# Index-one selectivity of minimum-mode saddle searches

## Premises and conventions

Let $V(x)$ be the potential energy of a system with coordinates $x\in\mathbb R^n$, $n\ge 2$, and let $V$ be three times continuously differentiable. Lengths and angles in $\mathbb R^n$ refer to the Euclidean inner product of these coordinates. Write

$$
g=\nabla V,\qquad H=\nabla\nabla V,\qquad \lambda_1\le\lambda_2\le\dots\le\lambda_n
$$

for the gradient, the Hessian and its ordered eigenvalues. The index of a stationary point of $V$ is its number of negative Hessian eigenvalues. The point is nondegenerate if no eigenvalue vanishes.

Where $\lambda_1<\lambda_2$, the lowest eigenvalue is simple. It then has a unit eigenvector $v_1(x)$, unique up to sign, and the projector $P=v_1v_1^{\mathsf T}$ does not depend on that sign. The minimum-mode flow reverses the component of the force $-g$ along $v_1$:

$$
\dot x=F(x),\qquad F=-g+2v_1(v_1^{\mathsf T}g)=-(I-2P)\,g .
$$

The dot is a derivative with respect to a search time $t$. The mobility is set to one, so $t$ has the dimension of length squared over energy and is not the physical time.

A stationary point of the flow is called linearly stable if every eigenvalue of the Jacobian of $F$ there has a negative real part. An attractor is an asymptotically stable stationary point.

**Proposition.** Let $x^*$ be a point at which $\lambda_1<\lambda_2$.

1. $x^*$ is stationary for the flow if and only if it is stationary for $V$.
2. A stationary $x^*$ is linearly stable if and only if $\lambda_1<0$ and $\lambda_i>0$ for all $i\ge2$.
3. A nondegenerate stationary $x^*$ whose index differs from one is unstable, and hence is no attractor.

## Step 1: the stationary points

Since $P^2=P$,

$$
(I-2P)^2=I-4P+4P^2=I .
$$

The reflection $I-2P$ is therefore its own inverse. If $F=0$, multiplication by $-(I-2P)$ gives $g=0$. Conversely, $g=0$ gives $F=0$. This proves part 1: reversing a force component neither creates nor removes a stationary point.

## Step 2: the flow can be linearised

The product rule for the Jacobian of $F$ uses derivatives of $P$; under the premises they exist near $x^*$. At $x^*$ the eigenvalue $\lambda_1$ is separated from the rest of the spectrum. Choose a circle $C$ in the complex plane that encloses $\lambda_1(x^*)$ and no other eigenvalue. Eigenvalues depend continuously on $x$, so in a neighbourhood of $x^*$ the same circle encloses $\lambda_1(x)$ alone, and

$$
P(x)=\frac{1}{2\pi i}\oint_C\bigl(zI-H(x)\bigr)^{-1}dz .
$$

The Hessian is continuously differentiable because $V$ has three continuous derivatives. The inverse under the integral inherits this property, since no eigenvalue lies on $C$. Thus $P$ and $F$ are continuously differentiable near $x^*$.

In components, with summation over repeated indices, the product rule gives

$$
\frac{\partial F_i}{\partial x_k}
=-(\delta_{ij}-2P_{ij})H_{jk}
+2\,\frac{\partial P_{ij}}{\partial x_k}\,g_j .
$$

The second term describes the turning of the lowest mode. It is multiplied by the gradient, which vanishes at $x^*$. Hence

$$
J\equiv DF(x^*)=-(I-2P)H ,
$$

with $P$ and $H$ taken at $x^*$. Third derivatives of $V$ do not enter the value of the linearisation.

## Step 3: the spectrum

Let $v_1,\dots,v_n$ be an orthonormal eigenbasis of $H(x^*)$. Then $Pv_1=v_1$ and $Pv_i=0$ for $i\ge2$, so

$$
Jv_1=-\lambda_1(I-2P)v_1=+\lambda_1v_1,
\qquad
Jv_i=-\lambda_i(I-2P)v_i=-\lambda_iv_i .
$$

These are $n$ independent eigenvectors, so the complete spectrum of $J$ is

$$
\{\lambda_1,\,-\lambda_2,\,\dots,\,-\lambda_n\}.
$$

All members are real. They are all negative if and only if $\lambda_1<0$ and $\lambda_2,\dots,\lambda_n>0$, which is part 2.

For part 3, let $x^*$ be nondegenerate. If its index is zero, then $\lambda_1>0$ is a positive eigenvalue of $J$: a small displacement along the softest mode grows. If its index is two or more, then $\lambda_2<0$, and $-\lambda_2>0$ is a positive eigenvalue of $J$: a displacement along the second negative mode grows. Lyapunov's indirect method applies because $F$ is continuously differentiable. One eigenvalue with positive real part makes the stationary point unstable, which proves part 3. By the same theorem, a linearly stable point is asymptotically stable, so every nondegenerate index-one saddle is an attractor. $\square$

| Stationary point, $\lambda_1<\lambda_2$ | Exponent along $v_1$ | Exponents along $v_i$, $i\ge2$ | Result |
|---|---|---|---|
| minimum, $\lambda_1>0$ | positive | all negative | unstable |
| index one | negative | all negative | attractor |
| index two or more | negative | at least one positive | unstable |

## Why the lowest eigenvalue must be simple

A nondegenerate index-one saddle satisfies $\lambda_1<0<\lambda_2$, so its lowest eigenvalue is simple. For minima and for saddles of higher index, simplicity is a separate premise. The following example shows that part 3 can fail without it.

In two dimensions let

$$
V=\sigma\left(\frac{\lambda r^2}{2}+\frac{b r^4}{4}\right),
\qquad r=|x|,\quad \lambda,b>0,\quad \sigma=\pm1 .
$$

The origin is a nondegenerate minimum for $\sigma=+1$ and a nondegenerate maximum, of index two, for $\sigma=-1$. Differentiation gives

$$
g=\sigma(\lambda+br^2)\,x,\qquad
H=\sigma\left[(\lambda+br^2)I+2b\,xx^{\mathsf T}\right].
$$

At $r>0$ the radial eigenvalue is $\sigma(\lambda+3br^2)$ and the tangential one is $\sigma(\lambda+br^2)$. They coincide at the origin.

- For $\sigma=+1$ the tangential mode is the lowest. The gradient is radial, so no force component is reversed and $F=-g$.
- For $\sigma=-1$ the radial mode is the lowest. The whole force is reversed and $F=+g$.

Both cases give the same flow,

$$
\dot x=-(\lambda+br^2)\,x .
$$

It is extended to the origin by $F(0)=0$, which is continuous because the reflection preserves the length of $g$. Then $d(r^2)/dt\le-2\lambda r^2$, and the origin attracts every trajectory. A nondegenerate minimum or maximum with a repeated lowest eigenvalue can therefore be an attractor. Such points need a separate examination, and one of them occurs in the illustration.

## Illustration: concerted sliding of a heptamer on Cu(111)

### The model

Consider a model of a Cu heptamer on Cu(111): a rigid hexagonal island with one central atom and six atoms at distance $a$ from it, on a rigid substrate with surface period $a$. The island has a centre position $R=(X,Y)$ and a rotation angle $\varphi$. Each of its atoms has the substrate energy

$$
u(r)=U\sum_{j=1}^3\cos(G_j\cdot r),\qquad U>0,
$$

$$
G_1=G(1,0),\quad
G_{2,3}=G\left(-\tfrac12,\pm\tfrac{\sqrt3}{2}\right),\quad
G=\frac{4\pi}{\sqrt3\,a}.
$$

The origin is a top site, and the two kinds of hollow site have equal energy in this model. With $d_0=0$ for the central atom and $d_1,\dots,d_6$ for the six others, the island energy is

$$
V(R,\varphi)=\sum_{i=0}^{6}u\bigl(R+\mathcal R(\varphi)d_i\bigr),
$$

where $\mathcal R(\varphi)$ is a rotation. At $\varphi=0$ all $d_i$ are translation vectors of the substrate.

For the inner product, take the sum of the squared atomic displacements. Since $\sum_i d_i=0$, it equals $7\,dR^2+6a^2d\varphi^2$. The Euclidean coordinates are therefore

$$
q=(\sqrt7\,X,\ \sqrt7\,Y,\ \sqrt6\,a\varphi).
$$

### Hessian of the unrotated island

At $\varphi=0$ every atom has the same gradient $\nabla u(R)$ and the same Hessian $h(R)=\nabla\nabla u(R)$. The translational block of the island Hessian is $7h$ in $R$, hence $h$ in $q$.

Let $d_i^\perp$ be $d_i$ turned by a right angle. The first derivative with respect to $\varphi$ is $\nabla u\cdot\sum_i d_i^\perp=0$, and the mixed derivatives are $h\sum_i d_i^\perp=0$. The second derivative is

$$
\frac{\partial^2V}{\partial\varphi^2}
=\sum_i\left(d_i^{\perp\mathsf T}h\,d_i^\perp-d_i\cdot\nabla u\right)
=3a^2\,\mathrm{tr}\,h ,
$$

because $\sum_i d_i^\perp d_i^{\perp\mathsf T}=3a^2I$ for a hexagon. Division by $6a^2$ gives the rotational eigenvalue $\tfrac12\mathrm{tr}\,h$, the mean of the two translational eigenvalues.

### The sliding line

Place the centre at $R=(s,a/2)$ and put $\psi=Gs$. The three phases $G_j\cdot R$ are $\psi$, $\pi-\psi/2$ and $-\pi-\psi/2$. Hence

$$
u=U\left[\cos\psi-2\cos(\psi/2)\right].
$$

The bridge site is at $\psi=0$ and the two neighbouring hollows are at $\psi=\pm2\pi/3$. The contributions of $G_2$ and $G_3$ to $\partial u/\partial Y$ and to $h_{XY}$ cancel. With $\kappa=UG^2$,

$$
h_{XX}=\kappa\left[\tfrac12\cos(\psi/2)-\cos\psi\right],\qquad
h_{YY}=\tfrac32\kappa\cos(\psi/2).
$$

Their difference is

$$
h_{YY}-h_{XX}=\kappa\left[\cos\psi+\cos(\psi/2)\right]
=2\kappa\cos(3\psi/4)\cos(\psi/4),
$$

which is positive for $|\psi|<2\pi/3$. The rotational eigenvalue lies midway between the two. On the whole open segment between the hollows, the lowest mode is thus simple and points along the sliding direction.

The Hessian eigenvalues in units of $\kappa$ are plotted against $\psi$ from the bridge at $\psi=0$ to just beyond the hollow, with $Y=a/2$ and $\varphi=0$ held fixed. The sliding eigenvalue is the lowest all the way to the hollow and changes from negative to positive on the way. At the hollow all three eigenvalues coincide, and beyond it transverse translation is the lowest mode.

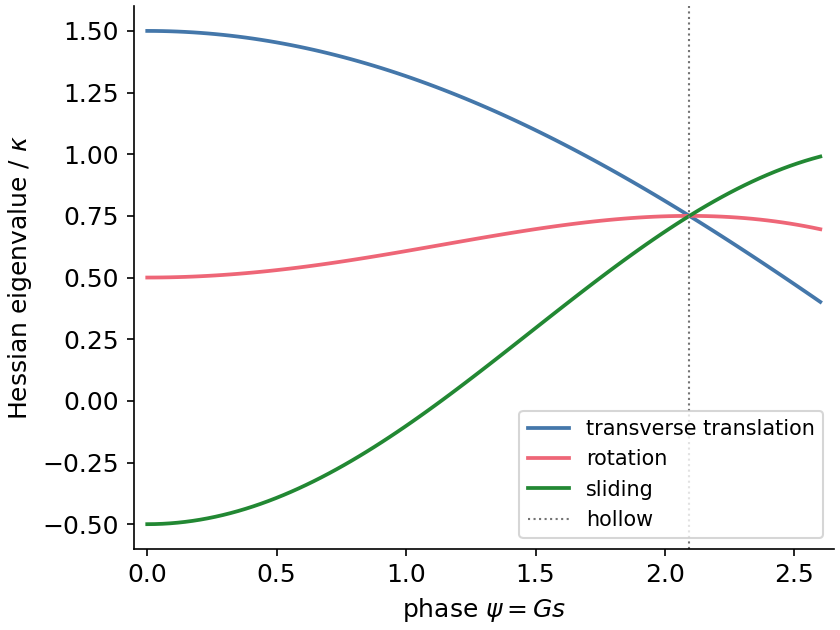

At the bridge the Hessian eigenvalues are

$$
-\tfrac12\kappa,\qquad +\tfrac12\kappa,\qquad +\tfrac32\kappa ,
$$

for sliding, rotation and transverse translation. The bridge is an index-one saddle, and the proposition gives the exponents $-\tfrac12\kappa$, $-\tfrac12\kappa$, $-\tfrac32\kappa$.

At a hollow all three Hessian eigenvalues equal $\tfrac34\kappa$. It is a nondegenerate minimum with a repeated lowest eigenvalue, so the proposition does not cover it. The flow on the segment settles the matter.

### The search from hollow to bridge

On the segment the gradient points along the lowest mode, so the complete force is reversed. In the first coordinate, $\sqrt7\,\dot s=\sqrt7\,u'(s)$, or

$$
\dot\psi=\kappa\left[\sin(\psi/2)-\sin\psi\right]
=-\kappa\sin(\psi/2)\left[2\cos(\psi/2)-1\right].
$$

For $0<\psi<2\pi/3$ the right-hand side is negative. Every start on this open segment, however near the hollow, moves to the bridge. The hollow is therefore no attractor. The derivative of $\dot\psi$ with respect to $\psi$ at the hollow is $+\tfrac34\kappa$, the growth exponent of the departure along this line.

For the search time from $\psi_0$ down to $\psi_1$, substitute $w=\cos(\psi/2)$, so that $d\psi=-2\,dw/\sin(\psi/2)$:

$$
\kappa T=\int_{w_0}^{w_1}\frac{2\,dw}{(1-w^2)(2w-1)},
\qquad w_k=\cos(\psi_k/2).
$$

Partial fractions give

$$
\frac{2}{(1-w^2)(2w-1)}
=\frac{1}{1-w}-\frac{1}{3(1+w)}+\frac{8}{3(2w-1)},
$$

and integration yields

$$
\kappa T=\Phi(w_1)-\Phi(w_0),\qquad
\Phi(w)=\tfrac43\ln(2w-1)-\ln(1-w)-\tfrac13\ln(1+w).
$$

### Numbers

Take an assumed surface period $a$ = 0.25 nm and an assumed sliding barrier $E_b$ = 0.35 eV for the whole island. The energies per atom at bridge and hollow are $-U$ and $-\tfrac32U$, so $E_b=\tfrac72U$ and $U$ = 0.100 eV. This gives $\kappa$ = 84.2 eV/nm².

| Mode at the bridge | Hessian eigenvalue (eV/nm²) | Flow exponent (eV/nm²) |
|---|---|---|
| sliding | −42.1 | −42.1 |
| rotation | 42.1 | −42.1 |
| transverse translation | 126 | −126 |

Start the search with the island centre displaced by 0.005 nm from the hollow towards the bridge, and stop it 0.001 nm before the bridge. Then $\psi_0=2\pi/3-G\,\delta$, with $\delta$ the initial displacement, and $\psi_1=Gs_1$, with $s_1$ the final distance. The formula gives $\kappa T$ = 11.0, or a search time

$T$ = 0.131 nm²/eV.

In this model the search leaves the minimum and converges to the index-one saddle for concerted sliding, where all three flow exponents are negative.